# Activation energy as an average over traps

Heat a leaky insulator slightly and the rise in current gives an activation energy. Alternatively, stay at one temperature and ask which traps carry the current and what thermal energy $E_c$ an electron needs to enter each of them. The figure does both for a model of trap-assisted tunnelling through 5.7 nm of an SiO₂-like insulator with evenly spread traps of a single level. $E_c$ is a fixed 0.20 eV plus the height, if any, of the trap level above the cathode Fermi level.

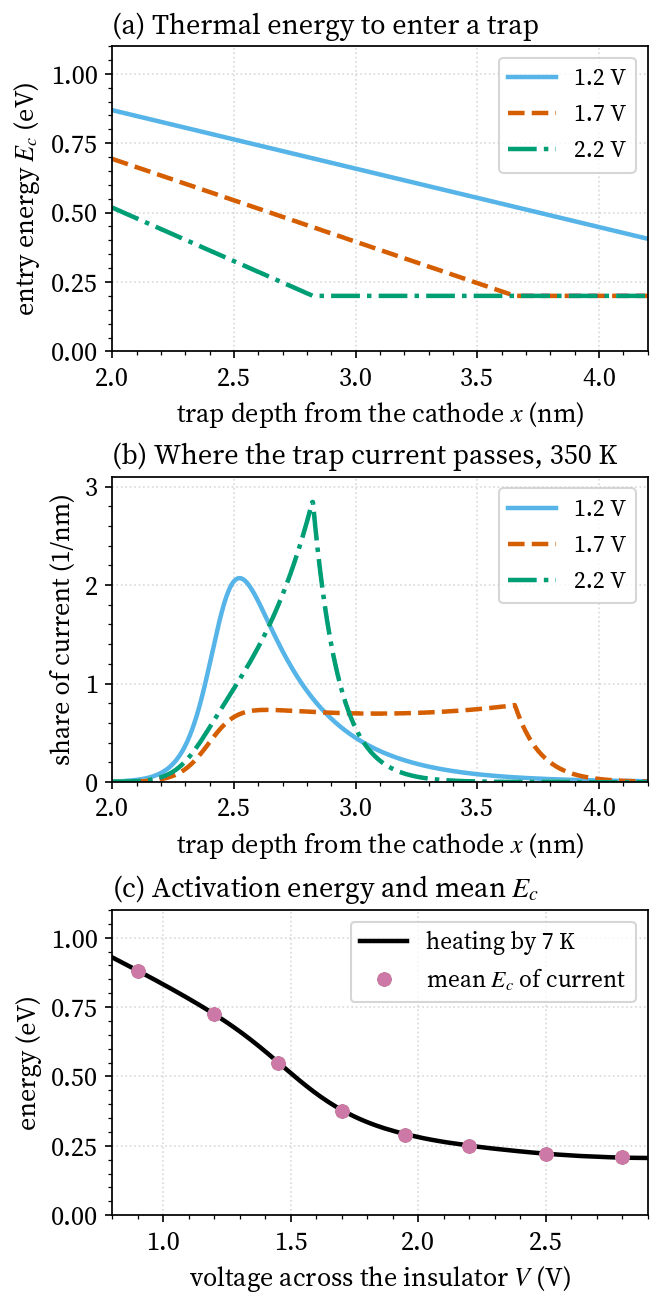

For each voltage, find in (b) where the current is densest, go up to (a) at the same depth for $E_c$, then read the black curve in (c).

| Voltage (V) | Densest current, (b) (nm) | $E_c$ there, (a) (eV) | Activation energy, (c) (eV) |
|---|---|---|---|
| 1.2 | 2.5 | 0.76 | 0.72 |
| 1.7 | 2.5 to 3.65, nearly flat | 0.55 to 0.20 | 0.37 |
| 2.2 | 2.8 | 0.20 | 0.25 |

The last two columns differ by a few hundredths of an eV at 1.2 and 2.2 V, and the sign of the difference changes. The shapes in (b) explain this. At 1.2 V the long tail runs towards deeper traps, which are cheaper to enter, so the average falls below the value at the peak. At 2.2 V the peak sits at the kink in (a): traps to its left cost more, while those to its right cost the same. The average can only lie higher.

It is an average because each trap's current grows on heating with an activation energy very close to its own $E_c$. The logarithmic slope of the summed current therefore weights each $E_c$ by the share of current that passes there. The pink points are that weighted mean, computed at 350 K alone.

The row for 1.7 V shows what this does to the interpretation. Take 0.37 eV to the dashed line in (a), then drop to the same depth in (b). The traps you reach have no special place in the distribution; if anything, their neighbours on both sides carry slightly more. The measured energy is a property of the whole plateau.

The plateau also yields a tunnelling rate. Across it, $E_c$ falls by about 0.35 eV in 1.15 nm, or 0.30 eV/nm. With $k_BT = 0.030$ eV at 350 K, the thermal factor grows as

$$\frac{0.30\ \text{eV/nm}}{0.030\ \text{eV}} \approx 10\ \text{per nm}$$

in the exponent. Since entry limits the current here and the share stays almost level, tunnelling to a deeper trap must cost about the same factor, $e^{10}$ per nanometre. Beyond the kink at 3.65 nm, $E_c$ is constant and the tunnelling factor shows on its own: the dashed curve in (b) drops from about 0.8 to 0.1 in some 0.22 nm, or roughly $e^{9}$ per nanometre, close to the rate inferred from the plateau.

Run time: the run behind this took 0.02 s on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs.
